# Loss of barrier selectivity with pressure and speed

**Question.** A tantalum nitride barrier and a carbon-doped oxide are polished side by side. The barrier is first converted chemically and then abraded; the oxide follows Preston's law. Derive the removal selectivity as a function of pressure and speed, find where it falls to unity, and evaluate the result for a model of this pair.

## Premises and conventions

Let $P$ be the pressure, $V$ the relative speed of pad and wafer, and $x=PV>0$ their product. All removal rates are thicknesses of solid film lost per unit time.

1. Both films are under the same $P$ and $V$. Temperature and slurry composition are held constant.
2. A fraction $\theta$ of the barrier surface carries a converted layer, and the fraction $1-\theta$ is bare. Forming the layer consumes a thickness $h_0$ of barrier.
3. Bare surface is converted at the rate $k_c$, a thickness per unit time independent of $P$ and $V$.
4. The barrier is lost by abrasion of converted surface alone. Where the layer is present, abrasion follows Preston's law with the rate $k_m x$. Abrasion exposes bare surface.
5. The oxide is removed at the rate $R_d=k_d x$, with $k_d$ constant.

The coefficients $k_c$, $k_m$ and $k_d$ are positive. Since $x$ is a pressure times a speed, $k_m$ and $k_d$ have the unit of an inverse pressure. The selectivity is defined as $S=R_b/R_d$, where $R_b$ is the steady removal rate of the barrier.

## (a) Barrier removal rate (6 marks)

Conversion adds to the covered fraction and abrasion subtracts from it. Averaged over the whole surface, the two rates are $k_c(1-\theta)$ and $k_m x\,\theta$, so

$$h_0\frac{d\theta}{dt}=k_c(1-\theta)-k_m x\,\theta .$$

This equation is linear in $\theta$. With the initial value $\theta_0$ its solution is

$$\theta(t)=\theta_s+(\theta_0-\theta_s)\,e^{-(k_c+k_m x)t/h_0},\qquad \theta_s=\frac{k_c}{k_c+k_m x}.$$

The exponent is negative for $t>0$, so $\theta$ tends to $\theta_s$ from any starting value. The steady removal rate is the abrasion rate on the covered fraction:

$$R_b=k_m x\,\theta_s=\frac{k_c k_m x}{k_c+k_m x}. \tag{1}$$

Taking the reciprocal gives

$$\frac{1}{R_b}=\frac{1}{k_c}+\frac{1}{k_m x}.$$

Multiplied by $h_0$, this is a sum of times. A surface site is converted with the rate constant $k_c/h_0$ and abraded with the rate constant $k_m x/h_0$. Its mean waiting times are therefore $h_0/k_c$ and $h_0/(k_m x)$. One full cycle removes the thickness $h_0$ and takes the sum of the two times, which is what is meant by two steps in series.

## (b) Selectivity (3 marks)

Divide (1) by $R_d=k_d x$. The factor $x$ cancels:

$$S=\frac{k_c k_m}{k_d\,(k_c+k_m x)} .$$

Dividing numerator and denominator by $k_c$ gives

$$\boxed{S=\frac{k_m/k_d}{1+k_m PV/k_c}} \tag{2}$$

It is convenient to write

$$S_0=\frac{k_m}{k_d},\qquad u=\frac{k_m x}{k_c},\qquad S=\frac{S_0}{1+u}.$$

Here $u$ is the ratio of the abrasion rate of a fully covered surface to the conversion rate of a bare one.

## (c) Dependence on pressure and speed (5 marks)

As $x\to0$, (2) gives $S\to S_0$, the ratio of the two Preston coefficients. As $x\to\infty$, the product $xS$ tends to $k_c/k_d$, so $S$ tends to zero as $1/x$. Between these limits the slope is

$$\frac{dS}{dx}=-\frac{k_m^2}{k_c k_d}\,\frac{1}{(1+k_m x/k_c)^2}<0 .$$

The selectivity therefore falls strictly as $x$ rises.

Pressure and speed enter (2) through their product. At fixed $V$ a relative change of $P$ is an equal relative change of $x$, and the same holds for $V$ at fixed $P$. Hence

$$\frac{\partial\ln S}{\partial\ln P}=\frac{\partial\ln S}{\partial\ln V}=\frac{d\ln S}{d\ln x}=-\frac{u}{1+u}=-\frac{R_b}{k_c}. \tag{3}$$

The last equality follows from (1), which reads $R_b=k_c\,u/(1+u)$. The relative loss of selectivity per relative increase of pressure or speed thus equals the fraction of the chemical limit $k_c$ at which the barrier is being removed.

The same form of (1) gives $1/(1+u)=1-R_b/k_c$, and so

$$S=S_0\left(1-\frac{R_b}{k_c}\right). \tag{4}$$

When the barrier rate is raised through $P$ or $V$, selectivity is lost in linear proportion to that rate.

## (d) Equal rates and reversal (4 marks)

Let a selectivity $s$ be required, with $0<s<S_0$. Setting $S=s$ in (2) gives $1+k_m x/k_c=S_0/s$, and therefore

$$x(s)=\frac{k_c}{k_m}\left(\frac{S_0}{s}-1\right)=k_c\left(\frac{1}{s\,k_d}-\frac{1}{k_m}\right).$$

Since $S$ falls strictly with $x$, the requirement $S\ge s$ is met for $0<x\le x(s)$. In the plane of $P$ and $V$ the boundary is the hyperbola $PV=x(s)$.

For $s=1$ the two films are removed at equal rates:

$$\boxed{(PV)^*=k_c\left(\frac{1}{k_d}-\frac{1}{k_m}\right),\qquad k_m>k_d} \tag{5}$$

The condition $k_m>k_d$ makes the right-hand side positive. If $k_m\le k_d$, then $S<S_0\le1$ for every $x>0$, and there is no point of equal rates.

The common rate at the crossing is

$$R_b=R_d=k_d(PV)^*=k_c\left(1-\frac{k_d}{k_m}\right).$$

It lies below $k_c$. For $PV>(PV)^*$ the oxide is removed faster than the barrier.

## (e) Largest excess of barrier removal (5 marks)

Take $k_m>k_d$ and let $D=R_b-R_d$ be the excess rate. Differentiating (1) and premise 5 gives

$$\frac{dD}{dx}=\frac{k_m}{(1+u)^2}-k_d .$$

This slope decreases strictly with $x$ and vanishes when $(1+u)^2=S_0$. The positive root is $u=\sqrt{S_0}-1$, so the excess has its maximum at

$$x_m=\frac{k_c}{k_m}\left(\sqrt{S_0}-1\right),\qquad S(x_m)=\sqrt{S_0}. \tag{6}$$

Substitution into $D=k_c\left[u/(1+u)-u/S_0\right]$ gives its largest value:

$$D_{\max}=k_c\left(1-\frac{1}{\sqrt{S_0}}\right)^2 .$$

From (5), $(PV)^*=(k_c/k_m)(S_0-1)$. Since $S_0-1=(\sqrt{S_0}-1)(\sqrt{S_0}+1)$, the maximum lies at

$$x_m=\frac{(PV)^*}{\sqrt{S_0}+1}.$$

Raising $PV$ from $x_m$ towards $(PV)^*$ increases both removal rates but reduces their difference to zero.

## (f) Numerical illustration: tantalum nitride against carbon-doped oxide (7 marks)

The three coefficients are assumed parameters of a model pair:

- conversion rate of the barrier, $k_c=$ 1.5 nm/s;
- Preston coefficient of its converted layer, $k_m=$ 2 × 10⁻¹³ Pa⁻¹;
- Preston coefficient of the oxide, $k_d=$ 4 × 10⁻¹⁴ Pa⁻¹.

The results below belong to this model. The unit of $PV$ follows from 1 kPa·m/s = 1 kW/m².

**Limits.** The selectivity at vanishing $PV$ is $S_0=$ 5. Equation (5) puts equal removal rates at $(PV)^*=$ 30 kW/m², where both films lose 1.20 nm/s. Equation (6) puts the largest excess rate at $x_m=$ 9.27 kW/m².

**Two settings.** Setting A has $P=$ 10 kPa and $V=$ 1 m/s. Setting B has $P=$ 20 kPa and $V=$ 2 m/s. Equations (1) and (2) and premise 5 give:

| Quantity | Setting A | Setting B |
|---|---:|---:|
| $PV$ (kW/m²) | 10 | 40 |
| $u=k_mPV/k_c$ | 1.33 | 5.33 |
| Barrier rate $R_b$ (nm/s) | 0.857 | 1.26 |
| Oxide rate $R_d$ (nm/s) | 0.400 | 1.60 |
| Selectivity $S$ | 2.14 | 0.789 |

From A to B the oxide rate grows by the factor 4, the barrier rate by the factor 1.47. The selectivity is multiplied by the quotient of the second factor and the first, 0.368. Setting A lies below $(PV)^*$ and setting B above it, so the preference for removing the barrier is reversed.

The plot below shows both removal rates against $PV$, with $k_c=$ 1.5 nm/s, $k_m=$ 2 × 10⁻¹³ Pa⁻¹ and $k_d=$ 4 × 10⁻¹⁴ Pa⁻¹ held fixed. The barrier rate bends over towards the chemical limit $k_c$ while the oxide rate keeps rising in a straight line. The two cross at $(PV)^*$, between settings A and B.

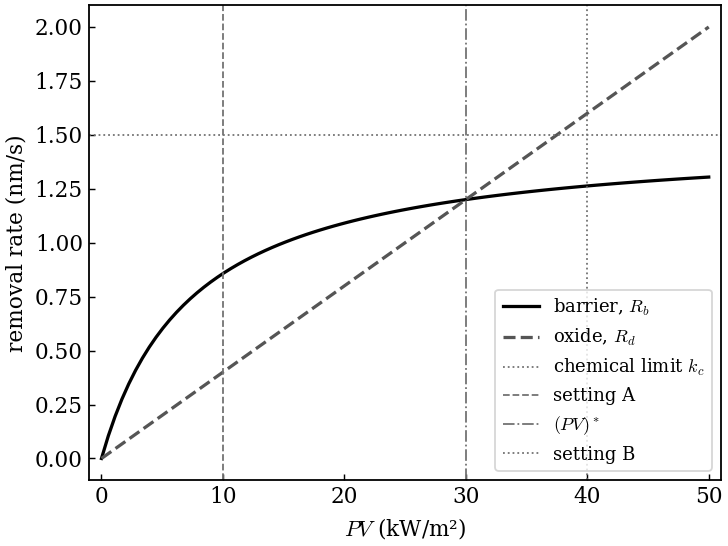

**Oxide loss.** Let a barrier film of thickness $h=$ 10 nm be removed at the steady rate while neighbouring oxide is exposed throughout. Removal takes the time $h/R_b$, during which the oxide loses

$$R_d\,\frac{h}{R_b}=\frac{h}{S}.$$

This is 4.67 nm in setting A and 12.7 nm in setting B. The removal time falls from 11.7 s to 7.92 s, while the oxide loss rises by the factor 2.71. In setting B the oxide loses more thickness than the barrier film had.